# Two-level Bethe–Salpeter model: how a π-bonded oxide defect responds to twist, screening and a metal gate

## The question

A model defect in a gate oxide consists of two equivalent atoms, each with one p-like dangling orbital perpendicular to the line that joins them. The orbitals form a π bond holding two electrons. Three energies describe the defect. The quasiparticle gap $D$ is the ionisation energy minus the electron affinity. The singlet and triplet excitation energies $\Omega_S$ and $\Omega_T$ belong to transitions that leave the charge unchanged.

In which direction, and by how much, do these energies move when

1. one orbital is twisted about the bond axis,
2. the oxide screens more strongly,
3. a metal gate is brought near,
4. the on-site repulsion is raised,
5. the twist is carried beyond the angle at which the triplet energy vanishes?

We first solve the Bethe–Salpeter equation (BSE) in closed form, then answer each question by reasoning and by calculation.

## The closed solution

The results hold under these premises:

- There are two real orbitals, a doubly occupied $b$ and an empty $a$, at zero temperature and without spin–orbit coupling.
- The surroundings enter through a static screened interaction $W(\mathbf r,\mathbf r')$, while the Hartree term keeps the bare Coulomb interaction $v(\mathbf r,\mathbf r')$.
- $W$ is held fixed during an excitation.

Three integrals appear, with primes marking functions of $\mathbf r'$:

$$K=\iint ab\,v\,a'b',\qquad W_J=\iint a^2\,W\,b'^2,\qquad W_K=\iint ab\,W\,a'b'.$$

$K$ is the bare exchange integral, $W_J$ the screened attraction between electron and hole, and $W_K$ the screened counterpart of $K$.

With a static $W$, the BSE is the linearised equation of motion of the density matrix $\rho_\sigma$ of spin $\sigma$ in the Hartree and screened-exchange field. For a disturbance varying in time $\tau$ as $e^{-i\Omega\tau/\hbar}$ it reads

$$\Omega\,\delta\rho_\sigma=[h_0,\delta\rho_\sigma]+[\delta h_\sigma,\rho_0].$$

Here $\rho_0=|b\rangle\langle b|$, and the quasiparticle Hamiltonian $h_0$ has the levels $a$ and $b$ a distance $D$ apart. The induced field $\delta h_\sigma$ is the Hartree potential of the induced density of both spins, minus $W(\mathbf r,\mathbf r')\,\delta\rho_\sigma(\mathbf r,\mathbf r')$.

Insert $\delta\rho_\sigma=X_\sigma|a\rangle\langle b|+Y_\sigma|b\rangle\langle a|$ and take the two off-diagonal elements:

$$\Omega X_\sigma=(D-W_J)X_\sigma-W_KY_\sigma+K\sum_{\sigma'}(X_{\sigma'}+Y_{\sigma'}),$$

$$-\Omega Y_\sigma=(D-W_J)Y_\sigma-W_KX_\sigma+K\sum_{\sigma'}(X_{\sigma'}+Y_{\sigma'}).$$

In the singlet the two spins have equal amplitudes and the sum is $2(X+Y)$. In the triplet they have opposite amplitudes and the sum vanishes. Both cases take the form

$$\Omega X=AX+BY,\qquad -\Omega Y=BX+AY,$$

with $A=D-W_J+\kappa K$ and $B=\kappa K-W_K$, where $\kappa=2$ for the singlet and $\kappa=0$ for the triplet.

Define $P=A-B$ and $Q=A+B$. Adding the two equations gives $\Omega(X-Y)=Q(X+Y)$, and subtracting them gives $\Omega(X+Y)=P(X-Y)$. Hence $\Omega^2=PQ$, or

$$\boxed{\begin{aligned}\Omega_S^2&=(D-W_J+W_K)(D-W_J+4\cdot K-W_K),\\ \Omega_T^2&=(D-W_J+W_K)(D-W_J-W_K).\end{aligned}}\tag{1}$$

The factor $P$ is common to both states, and we call the second factors $Q_S$ and $Q_T$. Since $\Omega_T^2=(D-W_J)^2-W_K^2$, for positive $W_K$ the triplet energy is imaginary in the window

$$W_J-W_K<D<W_J+W_K.\tag{2}$$

Where $P$ and $Q$ are positive, differentiating $\Omega^2=PQ$ gives the response rule

$$\delta\Omega=\frac{Q\,\delta P+P\,\delta Q}{2\sqrt{PQ}}.\tag{3}$$

Below, an *estimate* uses Eq. (3) at the reference state, and a *calculation* evaluates Eq. (1) again with the changed parameters.

## From the two sites to the four energies

The gap depends on $W$, so we derive $D$ and the three integrals from one model. Take the two dangling orbitals as orthonormal, with hopping matrix element $-t$ and $t>0$, and keep the interactions between site densities and no others. The bare interaction is $U$ on one site and $V$ between the sites. The screened values are

$$W_{11}=U/\varepsilon,\qquad W_{12}=V/\varepsilon,$$

where one constant $\varepsilon>1$ stands for all screening in the absence of a gate.

The orbitals $b$ and $a$ have site amplitudes $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$. Both densities are therefore $(\tfrac12,\tfrac12)$, and the product $ab$ is $(\tfrac12,-\tfrac12)$. The integrals become

$$K=\frac{U-V}{2},\qquad W_J=\frac{W_{11}+W_{12}}{2},\qquad W_K=\frac{W_{11}-W_{12}}{2}.$$

For the self-energy we take the static screened exchange $-W_{ij}\rho_{ij}$ plus the site-diagonal Coulomb-hole term $(W_{11}-U)/2$. All diagonal terms, including the Hartree potential, are equal on the two sites and cancel from the gap. The off-diagonal element of $\rho_0$ is $\tfrac12$, so the hopping element becomes $-(t+W_{12}/2)$ and

$$D=2t+W_{12}.\tag{4}$$

Because $W_J-W_K=W_{12}$, the factors of Eq. (1) reduce to

$$P=2t,\qquad Q_S=2(t+2\cdot K-W_K),\qquad Q_T=2(t-W_K).\tag{5}$$

The gap thus senses the screening through $W_{12}$, whereas the excitations sense it through the difference $W_{11}-W_{12}$.

The assumed parameters of the untwisted reference state are $t=t_0$ = 1.0 eV, $U$ = 8 eV, $V$ = 5 eV and $\varepsilon$ = 2.5, with an assumed site separation $d$ = 0.25 nm. All numbers that follow belong to this model.

| Quantity | Reference value (eV) |
|---|---|
| $K$ | 1.50 |
| $W_J$ | 2.60 |
| $W_K$ | 0.600 |
| $D$ | 4 |
| $P$ | 2 |
| $Q_S$ | 6.80 |
| $Q_T$ | 0.800 |
| $\Omega_S$ | 3.69 |
| $\Omega_T$ | 1.26 |

## Change 1: twist the bond

Rotate one orbital about the bond axis by an angle $\theta$ smaller than a right angle. Its component parallel to the other orbital is $\cos\theta$. We take the perpendicular component as uncoupled, so that $t=t_0\cos\theta$, and hold $U$, $V$ and $\varepsilon$ fixed.

**Reasoning.** The twist lowers $D$ and leaves the three integrals unchanged, so $\delta P=\delta Q=\delta D=2\,\delta t$. Equation (3) gives

$$\delta\Omega=\frac{P+Q}{2\sqrt{PQ}}\,\delta D.$$

The prefactor is the arithmetic mean of two unequal positive numbers divided by their geometric mean, which exceeds one. Both excitations must therefore fall by more than the gap does. The relative change is $\tfrac12(1/P+1/Q)\,\delta D$, and since $Q_T<Q_S$ the triplet loses the larger fraction of its energy.

The prefactors are 1.19 for the singlet and 1.11 for the triplet. A twist of 30° lowers the gap by 268 meV, so we estimate drops of 320 meV and 297 meV.

**Calculation.** With $t$ = 0.866 eV, the singlet falls by 324 meV, or 8.79 percent. The triplet falls by 305 meV, or 24.1 percent.

## Change 2: screen more strongly

Return to the untwisted bond and raise $\varepsilon$ to an assumed 3.

**Reasoning.** By Eq. (4) the gap falls with $W_{12}$. The attraction $W_J$ falls further, because it also contains the larger on-site term $W_{11}$. In Eq. (5), $P$ stays fixed and both $Q$ factors change by $-2\,\delta W_K$, so

$$\delta\Omega=-\frac{2t}{\Omega}\,\delta W_K.\tag{6}$$

Stronger screening reduces $W_K=K/\varepsilon$. Both excitations therefore rise while the gap closes, and the triplet, having the smaller $\Omega$, rises more. Here $W_K$ drops by 100 meV, and the estimated rises are 54.2 meV for the singlet and 158 meV for the triplet.

**Calculation.** The gap falls by 333 meV. The singlet rises by 53.8 meV and the triplet by 149 meV.

## Change 3: bring up a metal gate

Place an ideal conducting plane parallel to the bond axis, at a distance $z$ from both sites of the reference defect. The gate enters through $W$, and for its contribution we treat the sites as point charges in a uniform dielectric of constant $\varepsilon$.

The image of a charge on one site lies $2z$ from that site and $\sqrt{4z^2+d^2}$ from the other. With $g=e^2/(4\pi\varepsilon_0\varepsilon)$ in SI units,

$$\delta W_{11}=-\frac{g}{2z},\qquad \delta W_{12}=-\frac{g}{\sqrt{4z^2+d^2}}.$$

**Reasoning.** For $z\gg d$ the two changes are equal at leading order. An equal change lowers $D$ and $W_J$ by the same amount and leaves $W_K$ untouched, so it cancels from Eq. (1). The excitations respond to the difference of the two image terms. Expanding in $d/z$ and using Eq. (6) gives the leading terms

$$\delta D\simeq-\frac{g}{2z},\qquad \delta W_K\simeq-\frac{g\,d^2}{32z^3},\qquad \delta\Omega\simeq\frac{t\,g\,d^2}{16\,z^3\,\Omega}.$$

The gap closes as $1/z$, while the excitations rise as $1/z^3$. At $z$ = 1 nm we estimate a gap reduction of 288 meV, a singlet rise of 0.610 meV and a triplet rise of 1.78 meV.

**Calculation.** With the unexpanded image terms the gap falls by 286 meV. The singlet rises by 0.603 meV and the triplet by 1.76 meV, each less than a hundredth of the gap shift.

The cancellation requires the same $W$ in the gap and in the integrals. Combining the new $D$ with the old $W_J$ and $W_K$ would lower the triplet by 326 meV, a shift of the opposite sign and more than a hundred times the size.

## Change 4: raise the on-site repulsion

Starting again from the reference state, raise $U$ to an assumed 8.5 eV at fixed $t$, $V$ and $\varepsilon$.

**Reasoning.** Neither $D$ nor $P$ contains $U$. The integrals change by $\delta K=\delta U/2$ and $\delta W_K=\delta U/(2\varepsilon)$, so Eqs. (3) and (5) give

$$\delta\Omega_S=\frac{t}{\Omega_S}\left(2-\frac1\varepsilon\right)\delta U,\qquad \delta\Omega_T=-\frac{t}{\varepsilon\,\Omega_T}\,\delta U.$$

In the singlet the bare exchange outweighs the screened term, and the energy rises. The triplet has no bare exchange term, and it falls. The estimates are a rise of 217 meV and a drop of 158 meV.

**Calculation.** The singlet rises by 211 meV and the triplet falls by 169 meV. Their separation grows from 2.42 eV to 2.80 eV at an unchanged gap.

## Change 5: twist past the threshold

**Reasoning.** Since $P=2t$ is positive, the left inequality of Eq. (2) is satisfied at every twist considered. The right inequality, $D<W_J+W_K$, becomes $t<W_K$. The triplet energy therefore reaches zero at the angle given by

$$\cos\theta_c=\frac{W_K}{t_0}=\frac{U-V}{2\varepsilon t_0}.$$

Stronger screening moves this threshold to a larger angle, and a larger $U$ moves it to a smaller one. Beyond it $\Omega_T=\pm i\Gamma$, with $\Gamma=2\sqrt{t(W_K-t)}$, and one solution grows as $e^{\Gamma\tau/\hbar}$. The singlet stays real because $K>W_K/2$ keeps $Q_S$ positive.

To identify what grows, shift the two spins towards opposite sites. In the site basis, with the upper signs for spin up, write

$$\rho_{\uparrow,\downarrow}=\frac12\begin{pmatrix}1\pm\sin\phi&\cos\phi\\ \cos\phi&1\mp\sin\phi\end{pmatrix}.$$

Each site still holds one electron, so the Hartree energy is constant. The hopping energy is $-2t\cos\phi$. The screened-exchange energy is $-\tfrac12\sum_{\sigma ij}W_{ij}\rho_{\sigma,ij}^2$, which equals $-W_K\sin^2\phi$ plus a constant. Together they give

$$E(\phi)-E(0)=2t(1-\cos\phi)-W_K\sin^2\phi.$$

The curvature at $\phi=0$ is $2(t-W_K)=Q_T$. An imaginary triplet energy thus means that the closed-shell state is a maximum of this mean-field energy along the direction that separates the spins.

Setting $dE/d\phi=2\sin\phi\,(t-W_K\cos\phi)$ to zero locates the new minimum at $\cos\phi=t/W_K$. It lies $(W_K-t)^2/W_K$ below the closed-shell state, and the spin-up and spin-down populations of each site differ by $\sqrt{1-t^2/W_K^2}$.

**Calculation.** The threshold of the reference defect is 53.1°. It moves to 60° with the screening of Change 2 and to 45.6° with the repulsion of Change 4.

Twisting the reference defect by 65° gives $t$ = 0.423 eV. The gap of 2.85 eV now lies below $W_J+W_K$ = 3.20 eV. The singlet root is 2.18 eV, while the triplet root is imaginary, with $\Gamma$ = 0.548 eV and a growth time $\hbar/\Gamma$ of 1.20 fs. The spin-separated minimum lies 52.4 meV lower and has a population difference of 0.710 on each site.

The triplet energy drops ever more steeply to zero at $\theta_c$ = 53.1° and turns imaginary beyond it, while the gap and the singlet fall smoothly through the threshold and show no sign of the instability. The curves follow Eqs. (4) and (5) as functions of the twist angle, with $t=t_0\cos\theta$ and the reference values $t_0$ = 1.0 eV, $U$ = 8 eV, $V$ = 5 eV and $\varepsilon$ = 2.5 held fixed.

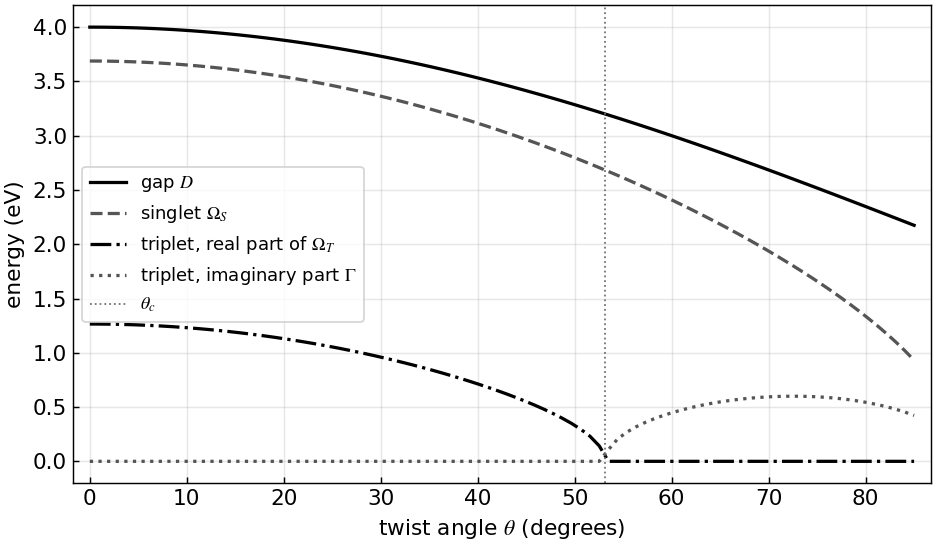

## The responses side by side

The table lists shifts from the reference state in meV for the four changes that keep both excitation energies real.

| Change | $\delta D$ | $\delta\Omega_S$, estimate | $\delta\Omega_S$, calculation | $\delta\Omega_T$, estimate | $\delta\Omega_T$, calculation |
|---|---|---|---|---|---|
| Twist by 30° | −268 | −320 | −324 | −297 | −305 |
| $\varepsilon$ raised to 3 | −333 | +54.2 | +53.8 | +158 | +149 |
| Gate at 1 nm | −286 | +0.610 | +0.603 | +1.78 | +1.76 |
| $U$ raised to 8.5 eV | 0 | +217 | +211 | −158 | −169 |

Each estimate has the sign of the calculated shift and lies within a tenth of it. The first three changes all lower the gap, yet the excitations fall with the twist, rise with the screening, and move by less than a hundredth of the gap shift with the gate. In this model the shift of the gap therefore fixes neither the sign nor the size of the shift of an excitation: both follow from the changes in $t$, $K$ and $W_K$ through Eq. (5).